Initial capture efficiency and charge centroid in a storage nitride

An electron injected into the nitride of a charge-trap memory cell is either captured or passes through the layer. Two quantities describe the outcome: the capture efficiency, which is the fraction of the injected electrons that stay, and the centroid, which is their mean distance from the injecting face. We derive both for a layer whose traps start empty. At each line marked "Predict", work out your answer before reading on.

Premises and conventions

The nitride fills 0 ≤ x ≤ d, and injection starts through the face x = 0 at time t = 0. All densities are averages over the plane of the layer. The flux Φ(x, t) is the number of free electrons crossing unit area per unit time toward larger x. The fluence F(x, t) is the time integral of Φ from 0 to t. Their values at x = 0 are Φ₀ and F₀. The occupancy f(x, t) is the fraction of the traps at depth x that hold an electron.

P1. The traps have a uniform density N. Each holds at most one electron, and all are empty at t = 0.

P2. Transport is one-way. Electrons move toward larger x, and those that reach x = d leave without returning.

P3. An empty trap captures at the rate sΦ, and a filled trap does not capture. The cross-section s is independent of position, time and stored charge.

P4. A captured electron stays in its trap. There is no emission, hopping, recombination or generation.

P5. Transit through the layer is treated as instantaneous, so the particle balance contains no accumulation of free electrons.

P6. For the initial values, the occupancy is so small that 1 − f is replaced by 1. Step 6 lifts this premise.

P3 defines s with respect to the flux. If the capture rate is written instead as c n, with a capture coefficient c and a density n of free electrons drifting at velocity v, then Φ = n v and s = c/v.

With every integral over x running from 0 to d, the efficiency η and the centroid x̄ are defined by

η = (1/F₀) ∫ N f dx,   x̄ = ∫ x f dx / ∫ f dx.   (1)

Each electron carries the same charge, so x̄ is also the centroid of the captured charge. The initial values, obtained under P6, are written η₀ and x̄₀.

Step 1. The balance in a thin slice

Predict: by how much does the flux fall across a slice of thickness dx?

A fraction 1 − f of the traps is empty. Each of these captures at the rate sΦ by P3, and none loses its electron by P4, so

∂f/∂t = sΦ(1 − f).   (2)

The slice contains N dx traps per unit area and therefore removes N (∂f/∂t) dx electrons per unit area and time. By P2, P4 and P5, this removal is the whole difference between the flux entering and the flux leaving:

∂Φ/∂x = −N ∂f/∂t = −sN(1 − f)Φ.   (3)

The product sN is an inverse length. We define the capture length λ = 1/(sN) and the reduced thickness a = d/λ = sNd.

Step 2. The profiles of flux and trapped charge

Predict: the traps are uniform. Will the trapped charge be uniform too?

Under P6, equation (3) becomes ∂Φ/∂x = −Φ/λ. Dividing by Φ and integrating from the injecting face gives ln(Φ/Φ₀) = −x/λ, or

Φ(x, t) = Φ₀(t) exp(−x/λ).   (4)

Under the same premise, equation (2) becomes ∂f/∂t = sΦ. Integrating in time from f = 0 gives f = sF₀ exp(−x/λ), so the density of trapped electrons is

N f = (F₀/λ) exp(−x/λ).   (5)

The charge is not uniform, because deeper traps receive a flux already depleted by those in front. The injection history enters (5) through F₀ alone, so a short strong pulse and a long weak pulse of equal fluence leave the same profile.

Step 3. The captured fraction

Predict: the layer holds Nd traps per unit area, each presenting an area s. Is the captured fraction sNd?

Insert (5) in the first definition of (1):

η₀ = (1/λ) ∫ exp(−x/λ) dx = 1 − exp(−d/λ),

that is,

η₀ = 1 − exp(−sNd).   (6)

Equation (4) confirms this by particle conservation: the fraction leaving at x = d is exp(−a), and the captured and transmitted fractions add to 1.

Expanding the exponential gives η₀ = a − a²/2 + …, so sNd is the leading term for a thin layer. That term exposes every trap to the full incoming flux, and the higher terms account for the depletion. As a grows, η₀ rises toward 1. Doubling any one of s, N and d doubles a and squares the transmitted fraction.

Step 4. The centroid

Predict: is the mean depth of the captured electrons equal to λ, larger or smaller?

By (5), the centroid is the first moment of (1/λ) exp(−x/λ) divided by its integral, which is η₀. For the moment, integrate by parts, using −exp(−x/λ) as the antiderivative of (1/λ) exp(−x/λ). The boundary term vanishes at x = 0 and equals −d exp(−a) at x = d:

∫ (x/λ) exp(−x/λ) dx = −d exp(−a) + ∫ exp(−x/λ) dx = −d exp(−a) + λη₀.   (7)

Divide by η₀ = 1 − exp(−a):

x̄₀ = λ − d exp(−a)/[1 − exp(−a)].

Multiplying the numerator and denominator of the last term by exp(a) gives

x̄₀ = 1/(sN) − d/[exp(sNd) − 1].   (8)

The subtracted term is positive, so the centroid lies at a depth smaller than λ.

Predict: which electrons does the subtracted term account for?

Imagine the same medium continued to infinite depth. Every electron is then captured, and (7) with d → ∞ gives a mean depth λ. Split these electrons into two groups. The fraction η₀ stops before d, at the mean depth x̄₀. The fraction 1 − η₀ passes d, meets a fresh infinite medium there, and stops at the mean depth d + λ. The weighted mean of the groups must be λ:

λ = η₀ x̄₀ + (1 − η₀)(d + λ).

Solving for x̄₀ gives λ − d(1 − η₀)/η₀, which is (8) again. The subtracted term thus removes from the average the deepest electrons, those that the finite layer lets escape.

Step 5. Limits and bounds

Predict: can any choice of s and N put the centroid in the far half of the layer?

Divide (8) by d to obtain a function of the reduced thickness:

x̄₀/d = g(a),   g(a) = 1/a − 1/[exp(a) − 1].   (9)

For small a, write exp(a) − 1 = a(1 + a/2 + a²/6 + …). Its reciprocal is 1/a − 1/2 + a/12 + …, and hence

g(a) = 1/2 − a/12 + ….

In the thin limit the centroid approaches the middle of the layer, as the profile (5) becomes flat. For large a, the ratio x̄₀/λ = 1 − a/[exp(a) − 1] tends to 1, so the centroid approaches λ and ceases to depend on d.

Between these limits, differentiate (9) and use [exp(a) − 1]² = 4 exp(a) sinh²(a/2):

dg/da = −1/a² + 1/[4 sinh²(a/2)].

Since sinh(a/2) > a/2 for a > 0, the derivative is negative. Thus g falls monotonically from 1/2 toward 0, and the initial centroid lies in the near half of the layer for every positive s and N. Together with Step 4, this shows that x̄₀ is smaller than both d/2 and λ.

The reduced thickness a = sNd alone fixes both x̄₀/d and η₀, which are plotted against it from (9) and (6), together with the smaller of the bounds 1/2 and λ/d. The centroid lies near d/2 in a thin layer, which captures few of the electrons, and near λ in a thick layer, which captures almost all of them. The curve of x̄₀/d falls farthest below the bound at a = 2, where the two limits meet.

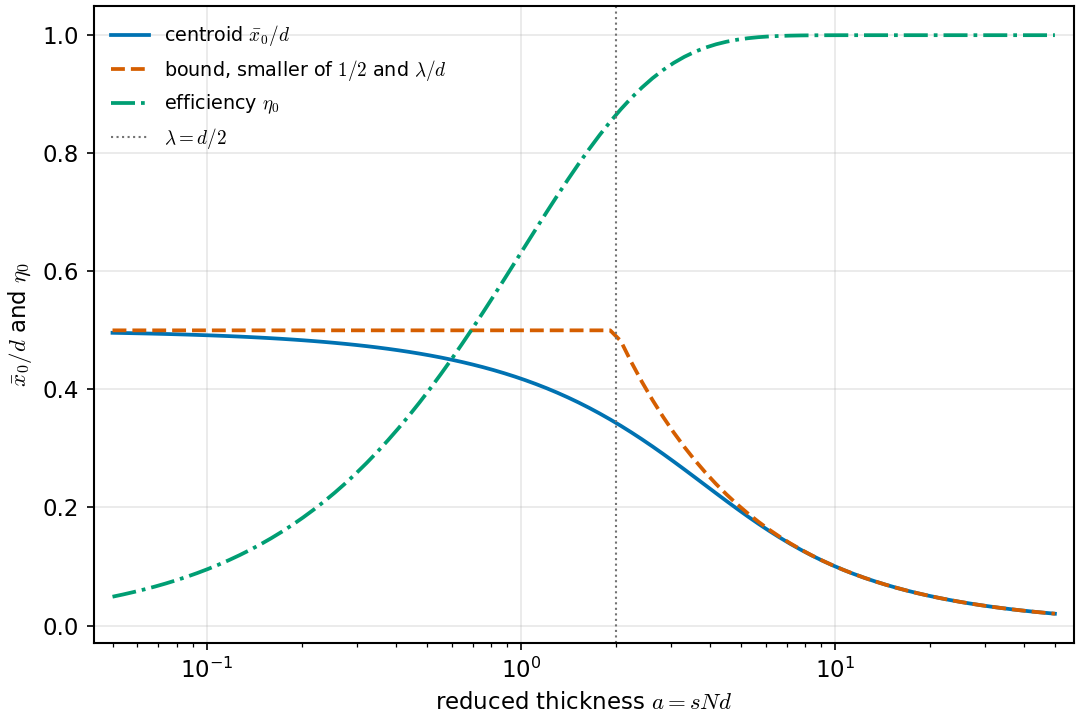

Equation (6) gives a = −ln(1 − η₀), and substitution in (9) eliminates the trap parameters:

x̄₀/d = −1/ln(1 − η₀) − (1 − η₀)/η₀.   (10)

At known thickness, the initial efficiency therefore fixes the initial centroid. Either quantity determines the product sN, but the two together cannot separate s from N.

Step 6. How small a fluence counts as initial?

Predict: is it enough that F₀ be small compared with Nd, the number of traps per unit area?

Drop P6 and keep P1 to P5. Divide (2) by 1 − f and integrate in time to get −ln(1 − f) = sF, or

f = 1 − exp(−sF).   (11)

Integrating the first equality of (3) in time gives ∂F/∂x = −N f. To solve this, introduce W = exp(sF) − 1. The chain rule and (11) give

∂W/∂x = s exp(sF) ∂F/∂x = −sN exp(sF)[1 − exp(−sF)] = −W/λ.

Define the reduced fluence u = sF₀ and let w = exp(u) − 1 be the value of W at the injecting face. Then W = w exp(−x/λ). Since (11) reads f = W/(1 + W), the occupancy is

f = w/[w + exp(x/λ)].   (12)

It is largest at x = 0, where it equals 1 − exp(−u), which is less than u. Premise P6 therefore holds throughout the layer when u = sF₀ ≪ 1. The proposed condition F₀ ≪ Nd means u ≪ a, and for a thick layer this is not enough: the front traps can fill while most of the others remain empty.

Predict: as filling begins, which way do the efficiency and the centroid move?

The fluence leaving the layer is (1/s) ln(1 + W), with W taken at x = d. Subtracting it from F₀ and dividing by F₀ gives the captured fraction of everything injected so far:

η = 1 − (1/u) ln[1 + w exp(−a)].   (13)

With w = u + u²/2 + …, the logarithm expands as u exp(−a) + (u²/2) exp(−a)[1 − exp(−a)] + …, so

η = η₀[1 − (u/2) exp(−a)] + O(u²).   (14)

For the centroid, expand (12) as f = w exp(−x/λ) − w² exp(−2x/λ) + O(w³). The second exponential has half the capture length, so by (9) its centroid is x̄₂ = d g(2a). Its integral over the layer, divided by that of the first exponential, is

r = [1 − exp(−2a)]/(2[1 − exp(−a)]) = [1 + exp(−a)]/2.

To first order in w, definition (1) then gives x̄ = (x̄₀ − w r x̄₂)/(1 − w r). Expanding the denominator and using w = u + O(u²),

x̄ = x̄₀ + u r (x̄₀ − x̄₂) + O(u²).   (15)

Because g decreases, x̄₂ is smaller than x̄₀. Filling thus begins by lowering the efficiency and moving the centroid deeper. Equations (14) and (15) also show that (6) and (8) are the limits of the filling solution as sF₀ → 0, under premises P1 to P5.

Step 7. Numerical illustration

Take a silicon-rich nitride of thickness d = 10 nm with N = 10²⁰ cm⁻³, and inject a fluence F₀ = 10¹² cm⁻². The cross-section s = 2 × 10⁻¹⁴ cm² is an assumed parameter, so the results below belong to this model layer.

The capture length is λ = 1/(sN) = 5 nm, and the reduced thickness is a = 2. Equation (6) gives

η₀ = 1 − exp(−a) = 0.8647,

so 13.5 % of the electrons pass through.

Predict: here λ equals d/2, so the thin and thick limits of Step 5 give the same depth. Does the centroid lie there?

Both limits are upper bounds, and the centroid lies below them. Equation (8) gives

x̄₀ = 5.000 nm − 1.565 nm = 3.435 nm,

measured from the injecting face, which is 0.343 of the thickness.

The reduced fluence is u = 0.0200, and the largest occupancy is 0.0198. With filling included, (13) gives η = 0.8635. Integrating the profile (12) numerically in (1) gives x̄ = 3.448 nm, a displacement of 0.013 nm, to be compared with 0.013 nm from the first-order formula (15). The efficiency and the centroid each differ from their initial values by less than 1 %. At this fluence the model layer stores 8.63 × 10¹¹ electrons per cm², at a mean depth of 3.45 nm.